Student: Expand (p + eA)²/2m and you get the diamagnetic energy e²A²/2m directly. The Dirac Hamiltonian is linear in A, so where does a term in A² come from?

Lecturer: From second order, through the negative-energy states. First the premises. The electrons are independent and have charge −e with e > 0. Each moves in a static potential V around a point nucleus at the origin. All negative-energy levels are filled. The field is static, with div A = 0. I write D for Dirac's odd matrices, so that α stays free for the fine-structure constant. The Hamiltonian is

H(A) = c D·(p + eA) + βmc² + V.

The part linear in A is W = ec D·A. With q = σ·p and a = σ·A, and with energies counted from +mc², the blocks for the upper and lower spinor components are

H = [ V, cq ; cq, V − 2mc² ],  D·A = [ 0, a ; a, 0 ].

For an electron in state 0 of energy E₀, the negative-energy part of the second-order energy is

N = Σ(n negative) |⟨n|W|0⟩|² / (E₀ − Eₙ).

Student: I object already. You said those levels are filled. Pauli forbids the electron to go there.

Lecturer: Then count what the filled levels do. With level 0 empty, an electron from level n can make a virtual jump into it. That contributes −|⟨0|W|n⟩|²/(E₀ − Eₙ) to the energy of the vacuum. Put an electron into level 0 and this jump is blocked, so the negative contribution disappears. The energy rises by +|⟨0|W|n⟩|²/(E₀ − Eₙ). Summed over n, the rise is N.

Student: So the sign is positive because E₀ lies above Eₙ. How do you do the sum without knowing the states?

Lecturer: By two replacements, which together make the Sternheim approximation. First, set E₀ − Eₙ = 2mc² for every negative-energy state. Second, extend the sum over n to all states, so that closure applies:

N ≈ (e²c²/2mc²) ⟨0|(D·A)²|0⟩.

The square of D·A has a² in both diagonal blocks. The components of A commute with one another, so

a² = (σ·A)² = A² + iσ·(A × A) = A².

Hence

N ≈ + e²⟨A²⟩/2m.

For a uniform field B along z, take A = ½ B × r. Then N ≈ e²B²⟨x² + y²⟩/8m, which is positive. The energy rises with B², and that is diamagnetism.

Student: The second replacement looks illegal. You had only the negative-energy states, and you added all the positive ones.

Lecturer: We can calculate what was added. Let χ = D·A ψ₀, and let P₊ and P₋ project on the positive and negative branches. Write E₀ − Eₙ = 2mc² + δₙ and expand:

1/(E₀ − Eₙ) = 1/(2mc²) − δₙ/(2mc²)² + …

With P₋ = 1 − P₊ in the first term, this gives

N = (e²/2m) { ⟨A²⟩ − ⟨χ|P₊|χ⟩ − (1/2mc²) ⟨χ|P₋(E₀ − H − 2mc²)P₋|χ⟩ + … }.

The second term is the error of closure, and the third is the error of the common denominator. I evaluate both to leading order in 1/c.

Student: For that you need the states after all.

Lecturer: Their form is enough. For a positive-energy state with components (u, l), the lower row of the eigenvalue equation reads cqu = (2mc² + E − V) l. To leading order l = qu/2mc. For a negative-energy state E is near −2mc², and the upper row gives u = −ql/2mc. So the two kinds of state are

positive: (v, qv/2mc),  negative: (−qη/2mc, η).

Let φ be the upper component of ψ₀ at leading order, a solution of the Schrödinger equation with energy ε₀. Then χ = (aqφ/2mc, aφ).

Its overlap with a positive state is

⟨v|aqφ⟩/2mc + ⟨qv|aφ⟩/2mc = ⟨v|(aq + qa)φ⟩/2mc.

At leading order the functions v form a complete orthonormal set. Therefore

⟨χ|P₊|χ⟩ = ‖(aq + qa)φ‖² / 4m²c².

The large lower part aφ meets only the small lower component qv/2mc of the positive states, so the overlap is of order 1/c. That is why adding the positive states leaves the leading term unchanged.

Student: And the denominator?

Lecturer: The overlap of χ with a negative state is ⟨η|aφ⟩ at leading order. Now take the matrix element of H + 2mc² between two negative states. The potential gives V. The two off-diagonal blocks give −q²/2m each. The upper components have overlap q²/4m²c², and multiplied by 2mc² this gives +q²/2m. The sum is

H + 2mc² → V − q²/m + q²/2m = V − p²/2m,

because q² = p². So E₀ − H − 2mc² becomes ε₀ − V + p²/2m, acting on aφ.

From here I use atomic units, m = ħ = e = 1 and c = 1/α. Collecting both errors gives

N = ½ { ⟨A²⟩ − (α²/4) [ ‖(aq + qa)φ‖² + ‖qaφ‖² + 2⟨aφ|(ε₀ − V)|aφ⟩ ] + … }.

The mean ⟨A²⟩ here is taken with the full Dirac state ψ₀.

Student: Fine for the energy. How do I get a nuclear shielding out of it?

Lecturer: Let the nucleus carry a magnetic moment μ. Define the shielding constant σₛ by the energy −(1 − σₛ) μ·B, so that the electrons contribute +σₛ μ·B. In SI units the vector potential is A = A_B + A_μ with

A_B = ½ B × r,  A_μ = (μ₀/4π) μ × r/r³.

The gauge origin is at the nucleus. The part of e²⟨A²⟩/2m bilinear in B and μ is (e²/m)⟨A_B·A_μ⟩. With B and μ both along z,

A_B·A_μ = (μ₀/4π) (Bμ/2) (x² + y²)/r³.

For a spherical density, (x² + y²)/r² averages to 2/3. So

σₛ = (μ₀e²/4πm) (1/3) ⟨1/r⟩.

The prefactor μ₀e²/4πm equals α²a₀, where a₀ is the Bohr radius. In atomic units

σₛ = (α²/3) ⟨1/r⟩.

This is the Lamb term for one electron. For several independent electrons in a spherical closed shell, the contributions add.

Student: A_μ grows like 1/r² at the nucleus, exactly where your expansion in 1/c is weakest. Why should the neglected terms be finite?

Lecturer: Because in each of the first neglected terms the integrand, with the volume factor r², stays integrable at the nucleus. Let us do the 1s state with V = −Z/r, φ proportional to exp(−Zr), and ε₀ = −Z²/2. Its averages are ⟨1/r⟩ = Z and ⟨1/r²⟩ = 2Z². Put τ = σ·(ẑ × r), and take the common factor α²Bμ out of everything. Then a_B = τ/2 and a_μ = τ/r³. The bilinear energy is

⟨A_B·A_μ⟩ − (α²/4)(f₁ + f₂ + f₃),

where f₁, f₂ and f₃ are the three bracket terms with one factor a replaced by a_B and the other by a_μ. The factor ½ in front has cancelled the two equal cross terms. The leading term is ½ · (2/3) · Z = Z/3.

Student: Start with f₁.

Lecturer: For div A = 0 and ħ = 1, aq + qa = A·p + p·A + σ·curl A. On the spherical function φ the terms A·p and p·A, equal for div A = 0, give zero, since A is perpendicular to r. For the uniform field this leaves σ_z φ. So f₁ = ⟨σ_zφ|(a_μq + qa_μ)φ⟩. I move the outer q to the left, where it acts on a smooth function. The two halves are then complex conjugates of each other.

With qφ = iZ(σ·r̂)φ and τ(σ·r̂) = ir[(σ·r̂)cos θ − σ_z],

a_μqφ = (Z/r²)[σ_z − (σ·r̂)cos θ]φ.

Its product with σ_zφ has the real part Z sin²θ/r² times the density. Therefore

f₁ = (4Z/3)⟨1/r²⟩ = 8Z³/3.

Student: In f₂ there are two derivatives, and one acts on 1/r².

Lecturer: Move that one as well, so that f₂ = ⟨p²a_Bφ|a_μφ⟩. Since τ is linear in the coordinates,

p²(τφ) = −τ(φ″ + 4φ′/r) = τφ(4Z/r − Z²).

This stays bounded at the nucleus. With τ² = x² + y²,

f₂ = ½ · (2/3) · ⟨(4Z/r − Z²)/r⟩ = (1/3)(8Z³ − Z³) = 7Z³/3.

The third needs no derivative:

f₃ = (2/3)⟨(−Z²/2 + Z/r)/r⟩ = (2/3)(−Z³/2 + 2Z³) = Z³.

The sum is 6Z³. The neglected terms are −(α²/4) · 6Z³ = −(3/2)α²Z³. Divided by the leading Z/3, they are

−(9/2)(Zα)².

Student: That is one state. You wouldn't claim the same order for all hydrogenic states from it?

Lecturer: Not the same coefficient, but the same order follows from scaling. Put r = ρ/Z. Then q scales as Z, while V and ε₀ scale as Z². The factor a_B scales as 1/Z, and a_μ as Z². Each f therefore scales as Z³, while ⟨A_B·A_μ⟩ scales as Z. With the prefactor α², the ratio is a number times (Zα)².

Student: Provided the number is finite.

Lecturer: Near the nucleus φ behaves as r^l. For l ≥ 1 the radial integrands of f₁ and f₂, including the volume factor r², go at worst as (r^l)²/r, and that of f₃ as (r^l)². All are integrable. For l = 0 the calculation just made applies with another smooth radial function: f₁ is finite, p²(τφ) is bounded, and f₃ has a bounded integrand. The exponential decay of φ takes care of large r.

Student: You kept the Dirac state in ⟨A²⟩. If I insert the Schrödinger value ⟨1/r⟩ = Z, don't I make a further error?

Lecturer: Yes, and it is of the same order. Both radial components of the Dirac 1s state are proportional to r^(γ−1) exp(−Zr), with γ = √(1 − (Zα)²). The radial density is then proportional to r^(2γ) exp(−2Zr), and

⟨1/r⟩ = Z/γ = Z[1 + ½(Zα)² + …].

The negative-energy shielding by one 1s electron becomes

σₛ = (α²Z/3) [1 − 4(Zα)² + …],

where the coefficients ½ and −9/2 have been added.

Student: Then let me try a heavy nucleus. Iodine in hydrogen iodide, HI.

Lecturer: Take the share of the two K electrons in the shielding of the I nucleus. In an assumed model, each moves in an unscreened Coulomb field of charge Z = 53, and the fields of the proton and of the other electrons are left out. The Lamb term of the pair is

2α²Z/3 = 1880 ppm.

For this model (Zα)² = 0.150.

Student: So the neglected terms are smaller by that factor, and I can forget them?

Lecturer: You have left out the coefficient. The magnitude of the first neglected terms, relative to the Lamb term, is (9/2)(Zα)² = 0.673. That is more than half. Including the change of ⟨1/r⟩ as well, the series cut after (Zα)² gives

(2α²Z/3)[1 − 4(Zα)²] = 756 ppm.

Student: Is that the better number, then?

Lecturer: It shows the size of the first correction. We have not bounded the next one, so it is no converged value of the negative-energy part. What the model does establish is that order (Zα)² is a statement about scaling with Z. For the K shell of iodine, the coefficient turns it into a correction comparable with the Lamb term itself.

How does this correction grow on the way from light nuclei to iodine? The plot shows the Lamb term and the series cut after (Zα)² against Z, for two K electrons in the unscreened Coulomb field. The curves nearly coincide at small Z, but their gap grows as Z³, and at iodine the cut series is already falling while the Lamb term still rises.

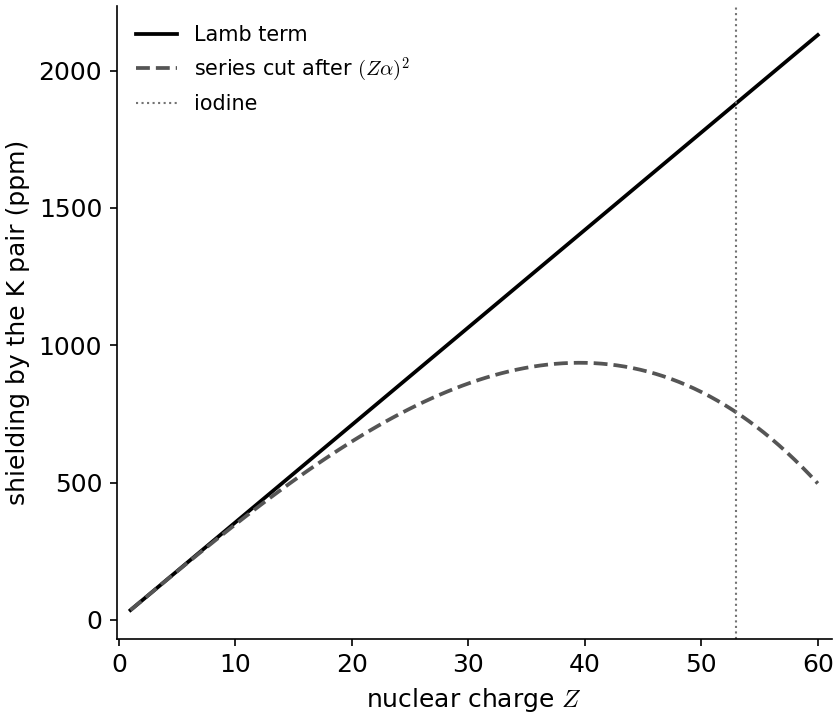

